# Storage-level pedestal from wordline turn-off

When the wordline of a one-transistor DRAM cell falls, the gate overlap pulls the storage node down with it. While the access device conducts, the bitline replaces the charge taken out by the overlap. After cutoff nothing replaces it, and the node keeps a downward step, the **pedestal**. In the slow-ramp limit

$$
\Delta V=\frac{C_{ov}}{C_s+C_{ov}}\,\bigl(V_{SN}+V_T-V_L\bigr).
$$

This page derives the formula, then solves a circuit with one moving node in closed form for any ramp rate. The solution shows how the formula emerges, and what replaces it when the ramp is fast.

## Conventions

- $v$ is the storage-node voltage and $w$ the wordline voltage. The wordline falls from $V_H$ to $V_L$.
- $C_s$ is the capacitance from the storage node to fixed potentials, here a plate at $V_P$. It does not contain $C_{ov}$.
- $C_{ov}$ is the capacitance from the storage node to the wordline. Both capacitances are constant.
- The bitline is held at $V_B$ during the whole ramp.
- The n-channel device conducts while the gate is more than $V_T$ above the lower of its two terminals, and carries no current otherwise. $V_T$ is constant.
- $V_{SN}$ is the node voltage at the moment of cutoff, and $\Delta V>0$ means a fall of the node.

The coupling ratio is written

$$
\kappa=\frac{C_{ov}}{C_s+C_{ov}},\qquad 0<\kappa<1 .
$$

## The general statement

Let the storage node be the lower terminal at cutoff, and let no mobile charge remain in the channel at that moment. Cutoff then occurs at the wordline voltage $V_{SN}+V_T$. The charge on the node's side of the two capacitors is

$$
q=C_s(v-V_P)+C_{ov}(v-w).
$$

With no current after cutoff, $q$ stays constant. A wordline change $dw$ therefore gives

$$
(C_s+C_{ov})\,dv=C_{ov}\,dw\quad\Rightarrow\quad dv=\kappa\,dw .
$$

The wordline still has to fall by $V_{SN}+V_T-V_L$, so the node falls by $\kappa(V_{SN}+V_T-V_L)$.

The device must also stay off during this fall. The gate-to-node voltage changes by $d(w-v)=(1-\kappa)\,dw$, which is negative. It starts at $V_T$ and decreases, so the storage-node side does not turn on again. The bitline is at or above the node at cutoff and is held there while the wordline falls, so that side stays off too.

No conduction law entered the argument. The way the device conducts matters for one thing alone: the value of $V_{SN}$ at cutoff. If the ramp is slow enough for the bitline to hold the node, $V_{SN}=V_B$. The model below makes "slow enough" quantitative.

## A model with one moving node

Take the two capacitors and replace the access device by a switch of constant conductance $G$ between bitline and node. The switch is closed while $w-v>V_T$ and open afterwards. The node starts at $v(0)=V_B$, and the wordline follows $w=V_H-rt$ with $r>0$. The initial overdrive

$$
h=V_H-V_B-V_T
$$

is positive, so the switch starts closed.

Each part is needed. Without $C_{ov}$ there is no coupling, without $C_s$ the ratio $\kappa$ is 1, and without the switch there is no cutoff.

### Before cutoff

The current from the bitline is $dq/dt=G(V_B-v)$. Let $u=V_B-v$ be the lag of the node behind the bitline, and let $\tau=(C_s+C_{ov})/G$. Inserting $dw/dt=-r$ gives

$$
\frac{du}{dt}=\kappa r-\frac{u}{\tau},\qquad u(0)=0,
$$

with the solution

$$
u(t)=\kappa r\tau\left(1-e^{-t/\tau}\right).
$$

The lag is positive for $t>0$. The storage node is thus the lower terminal, as the switching rule requires.

### The moment of cutoff

The switch opens when $w-v=V_T$, that is, when $h-rt+u(t)=0$. With the scaled quantities $x=t/\tau$ and $a=h/(r\tau)$ this reads

$$
a-x+\kappa\left(1-e^{-x}\right)=0 .
$$

The left side equals $a>0$ at $x=0$. Its slope, $-1+\kappa e^{-x}$, is negative for $x\ge 0$, and the left side tends to $-\infty$. There is one positive root $x_*$.

Set $y=x-a-\kappa$. The equation becomes $y\,e^{y}=-\kappa e^{-a-\kappa}$, which is the defining equation of the Lambert function. Since $y=-\kappa e^{-x}$ lies between $-1$ and 0, the principal branch $W_0$ applies:

$$
x_*=a+\kappa+W_0\!\left(-\kappa e^{-a-\kappa}\right).
$$

The lag at cutoff follows from $u_*=r\tau(x_*-a)$:

$$
u_*=r\tau\left[\kappa+W_0\!\left(-\kappa e^{-a-\kappa}\right)\right].
$$

### After cutoff

The node is at $V_B-u_*$ when the switch opens. Provided that $V_L$ lies below the cutoff voltage $V_B-u_*+V_T$, the node then falls by

$$
\Delta V_*=\kappa\,(V_B-u_*+V_T-V_L).
$$

This is the general statement with $V_{SN}=V_B-u_*$, and it holds in the model for each ramp rate. The total fall, counted from the bitline level, is $D=u_*+\Delta V_*$:

$$
D=\kappa\,(V_B+V_T-V_L)+(1-\kappa)\,u_* .
$$

The first term is the slow-ramp pedestal. The second is the correction for a finite ramp rate.

## The two limits

**Slow ramp.** The solution for $u$ gives $0<u_*<\kappa r\tau$. As $r\tau\to0$ with the voltages fixed, $u_*\to0$ and

$$
D\to\kappa\,(V_B+V_T-V_L).
$$

This is the formula at the top of the page with $V_{SN}=V_B$.

**Fast ramp.** For $x>0$ we have $1-e^{-x}<x$. The cutoff equation then gives $x_*<a/(1-\kappa)$, and therefore

$$
u_*<\frac{\kappa h}{1-\kappa}.
$$

As $r\tau\to\infty$, both $a$ and $x_*$ go to zero. To first order in $x_*$ the cutoff equation reads $a=(1-\kappa)x_*$, so the bound is reached in the limit. Inserting it in $D$ yields

$$
D\to\kappa\,(V_B+V_T-V_L)+\kappa h=\kappa\,(V_H-V_L).
$$

The switch has no time to deliver charge, and the full wordline swing couples to the node. For each finite ramp rate the total fall lies strictly between the two limits:

$$
\kappa\,(V_B+V_T-V_L)<D<\kappa\,(V_H-V_L).
$$

## Numbers for a 3D DRAM cell

The cell has $C_s$ = 3 fF and $C_{ov}$ = 0.1 fF. The wordline falls from 2.5 V to −0.3 V, and the bitline writes a "one" at 1.0 V. Two device parameters are assumed: a threshold of 0.6 V and an on-conductance of 10⁻⁵ A/V. The results below belong to this model cell.

The coupling ratio is $\kappa$ = 0.03226, and the time constant is $\tau$ = 0.310 ns. Slow-ramp cutoff occurs at a wordline voltage of 1.60 V. From there the wordline falls by a further 1.90 V, and the pedestal is

$$
\Delta V=\kappa\,(V_B+V_T-V_L)=\ 
$$

61.3 mV. The node ends at 0.9387 V.

### One finite ramp in full

Let the wordline complete its fall in 1 ns, at a constant rate.

1. The voltage $r\tau$, by which the wordline falls in one time constant, is 0.868 V.
2. The overdrive is $h$ = 0.900 V, so $a$ = 1.04.
3. The Lambert term is $W_0$ = −0.0112, which gives $x_*$ = 1.058 and a cutoff time of 0.328 ns.
4. The lag at cutoff is $u_*$ = 18.3 mV. The switch opens at a wordline voltage of 1.582 V.
5. The fall after cutoff is $\Delta V_*$ = 60.7 mV.
6. The total fall is $D$ = 79.0 mV.

### Comparison with the general statement

The table repeats the calculation for four fall times. The last column is the excess of $D$ over the slow-ramp pedestal of 61.3 mV.

| Fall time (ns) | Lag at cutoff $u_*$ (mV) | Fall after cutoff $\Delta V_*$ (mV) | Total fall $D$ (mV) | Excess (mV) |
|---:|---:|---:|---:|---:|
| 0.1 | 28.4 | 60.4 | 88.8 | 27.5 |
| 1 | 18.3 | 60.7 | 79.0 | 17.7 |
| 10 | 2.80 | 61.2 | 64.0 | 2.71 |
| 100 | 0.280 | 61.3 | 61.6 | 0.271 |

The total fall decreases down the table towards the slow-ramp pedestal. Its upper limit, the full-swing value $\kappa(V_H-V_L)$, is 90.3 mV.

The third column shows why $V_{SN}$ has to be defined with care. A faster ramp lowers the node before cutoff, which also lowers the cutoff voltage of the wordline. The fall after cutoff is then slightly smaller, although the total fall is larger. The formula gives the third column if $V_{SN}$ is the actual node voltage at cutoff. It gives the fourth column in the slow-ramp limit, where $V_{SN}=V_B$.

The distinction between the total fall $D$ and the fall after cutoff $\Delta V_*$ is plotted against the fall time $T$ for the "one" of the model cell, with $C_s$ = 3 fF, $C_{ov}$ = 0.1 fF, $G$ = 10⁻⁵ A/V and all voltage settings held fixed. As the ramp slows, $D$ drops from near the full-swing value to the slow-ramp pedestal. Over the same range $\Delta V_*$ rises slightly, and the two curves merge at the pedestal.

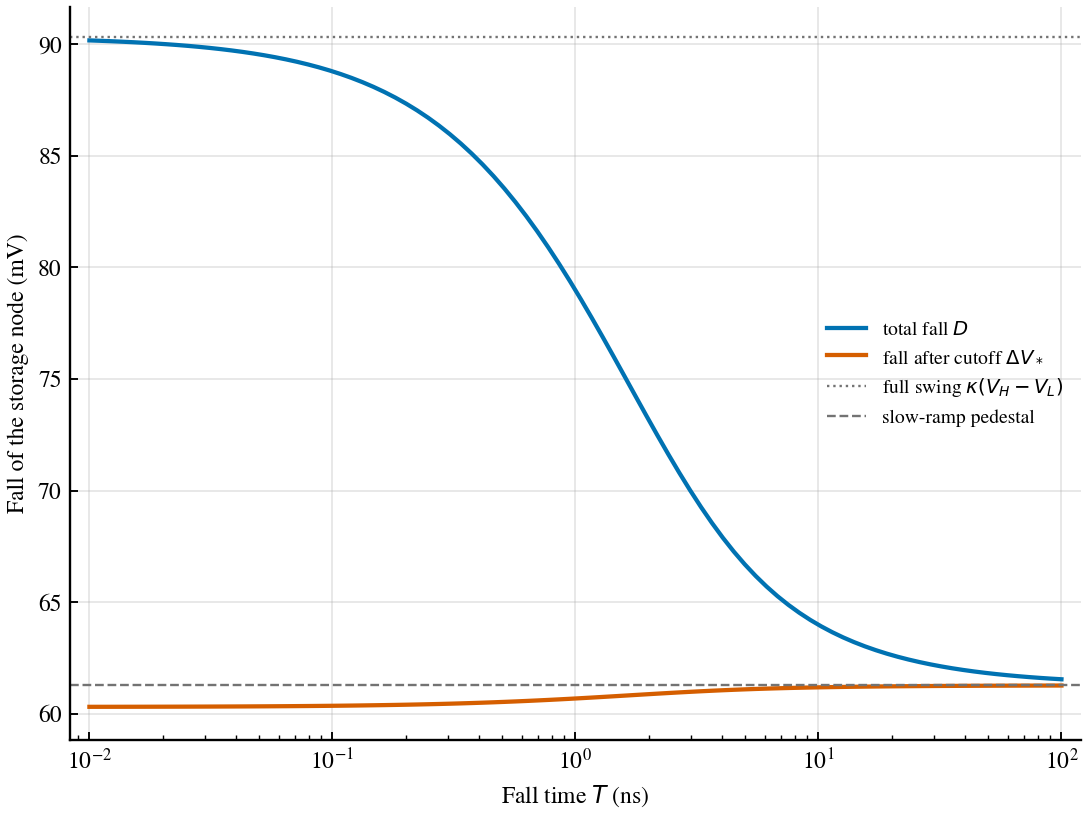

## How slow is slow?

Divide the excess $(1-\kappa)u_*$ by the slow-ramp pedestal and use $u_*<\kappa r\tau$:

$$
\frac{D-\Delta V}{\Delta V}<\frac{(1-\kappa)\,r\tau}{V_B+V_T-V_L}.
$$

Let the complete fall take a time $T$, so that $r=(V_H-V_L)/T$. A relative excess below $\varepsilon$ is then guaranteed by

$$
T\ge\frac{(1-\kappa)(V_H-V_L)}{\varepsilon\,(V_B+V_T-V_L)}\,\tau .
$$

For $\varepsilon$ = 1 percent the model cell needs at most 44.2 ns by this criterion.

## What the pedestal does to the two stored levels

In the slow-ramp limit the final node voltage is a linear function of the written level:

$$
v_f=(1-\kappa)V_B-\kappa\,(V_T-V_L).
$$

The second term shifts both levels by the same amount. The factor $1-\kappa$ reduces their separation. For a "one" written at $V_1$ and a "zero" written at $V_0$,

$$
v_{f,1}-v_{f,0}=(1-\kappa)(V_1-V_0)=\frac{C_s}{C_s+C_{ov}}\,(V_1-V_0).
$$

With the "zero" written at 0 V, the model cell gives:

| Level | Written (V) | Pedestal (mV) | Final (V) |
|---|---:|---:|---:|
| one | 1.0 | 61.3 | 0.9387 |
| zero | 0 | 29.0 | −0.0290 |

The separation after turn-off is 0.9677 V. The "one" has the larger pedestal because its device cuts off at a higher wordline voltage, which leaves more of the fall to be coupled.

The trapped charge gives a second view of the same result. At cutoff $w-v=V_T$, so in the slow-ramp limit

$$
q=C_s(V_B-V_P)-C_{ov}V_T .
$$

The low wordline level $V_L$ does not appear. Lowering $V_L$ moves the node voltage but leaves the trapped charge unchanged. The charge difference between the two levels is $C_s(V_1-V_0)$, with $C_s$ alone. The same value follows from the reduced voltage separation multiplied by the total capacitance $C_s+C_{ov}$.

## Writing a prescribed final level

Suppose the node is to end at $V_f$ after a slow ramp. Solving $v_f=V_f$ for the bitline voltage gives

$$
V_B=V_f+\frac{C_{ov}}{C_s}\,\bigl(V_f+V_T-V_L\bigr).
$$

The prefactor is $C_{ov}/C_s$, not $\kappa$, because raising the bitline also raises the cutoff voltage and with it the pedestal. For a final level of 1.0 V the model cell needs a bitline at 1.063 V. The wordline must start more than $V_T$ above this bitline level, and its high level of 2.5 V does so.

## Problems

**1. A smaller capacitor.** Halve $C_s$ and keep everything else. By what factor does the slow-ramp pedestal of the "one" grow?

*Answer.* The factor is

$$
\frac{C_s+C_{ov}}{C_s/2+C_{ov}}<2 ,
$$

since $C_{ov}$ is not halved. In the model cell it is 1.94, and the pedestal becomes 119 mV.

**2. A zero at finite ramp rate.** Find the total fall of the "zero" for a fall time of 10 ns.

*Answer.* The overdrive is now 1.90 V. The closed form gives a lag of 2.80 mV at cutoff and a total fall of 31.7 mV, compared with 29.0 mV in the slow-ramp limit.

**3. Charge delivered by the bitline.** Show that the charge $Q$ delivered through the switch during the ramp is $C_{ov}(V_H-V_L)-(C_s+C_{ov})D$, and find its slow-ramp limit.

*Answer.* Integrate $(C_s+C_{ov})\,dv=C_{ov}\,dw+dQ$ over the ramp, with $v$ changing by $-D$ and $w$ by $-(V_H-V_L)$. This gives the stated expression. Inserting the slow-ramp $D$ leaves

$$
Q=C_{ov}\,(V_H-V_B-V_T)=C_{ov}h .
$$

The bitline compensates the part of the wordline fall that precedes cutoff. The remaining part produces the pedestal.